# Image energy and a metal's density of states

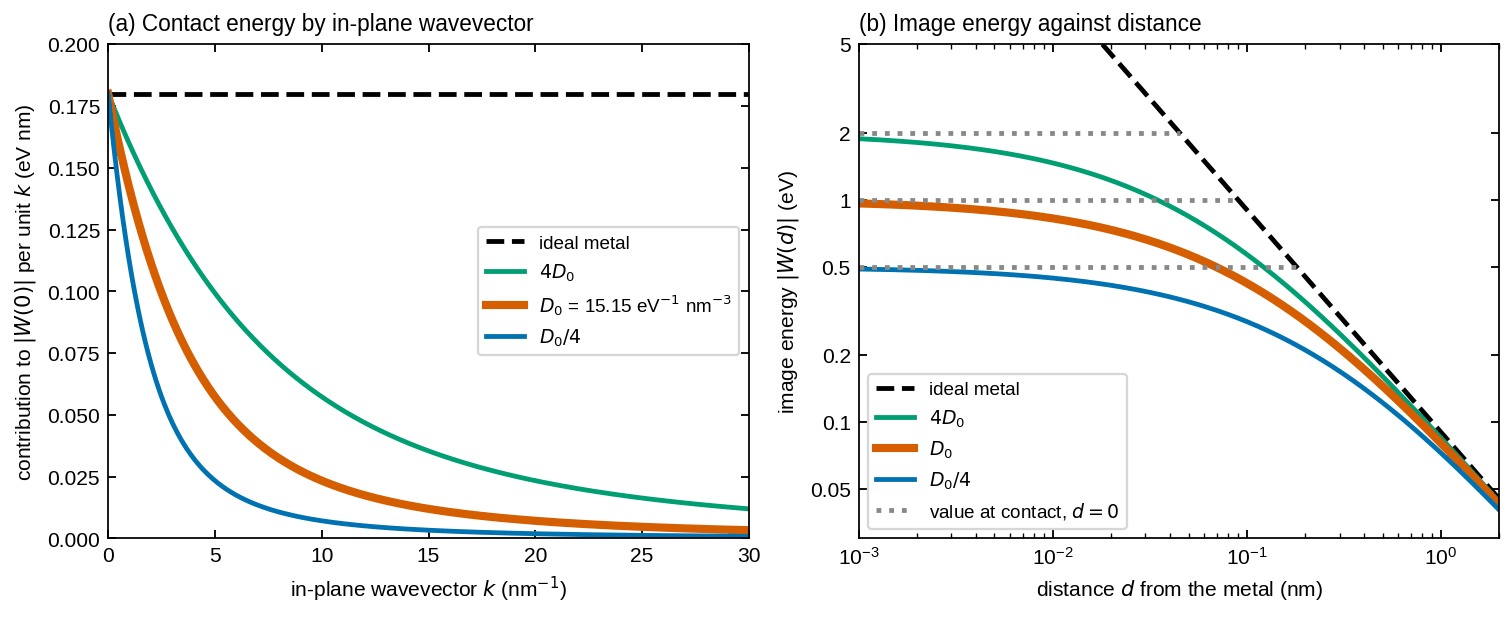

The figure shows how strongly a metal attracts an electron in the insulator beside it, in a model with a sharp boundary. The insulator and the metal's background (everything but its mobile electrons) both have relative permittivity 4. Three solid curves differ only in the density of states $D$, the number of electron states per unit energy and volume available for screening: blue for $D_0/4$, thick orange for $D_0$, teal for $4D_0$. A black dashed line marks an ideal metal, which screens perfectly at its surface.

**Left panel.** The horizontal axis is the wavevector $k$; larger $k$ means finer ripples of the electron's field along the surface. The dashed line is flat at 0.18 eV nm. All solid curves start at that height and fall. Blue reaches half height near $k=1.5$ nm⁻¹, orange near 3, teal near 6.

**Right panel.** Attraction energy is plotted against distance, both on logarithmic scales. The dashed line falls straight. At 2 nm the solid curves nearly join it. Towards the metal they bend away and flatten, approaching grey dotted lines that mark their contact values: about 0.5 eV for blue, 1 eV for orange and 2 eV for teal. Orange crosses blue's dotted line at about 0.07 nm; teal crosses orange's at about 0.035 nm.

**What it means.** The area under a left-hand curve, continued to all $k$, is the contact energy. Each fourfold increase in $D$ stretches the curve to twice its width at the same starting height, so the area doubles, as the dotted lines confirm:

$$|W(0)|\propto\sqrt{D}.$$

The reason is depth: the metal screens within a layer whose thickness shrinks as $1/\sqrt{D}$, and ripples much finer than this layer is thick are hardly screened.

Distances shrink with the layer. Those two crossings mark where orange and teal have fallen to half their contact values, and teal's is half as far out.

**A new case.** Take $9D_0$ with the same permittivities. The contact energy triples to about 3 eV, and it halves at $0.07/3\approx0.023$ nm. Such distances are smaller than an atom, so for real surfaces the contact values are only rough guides.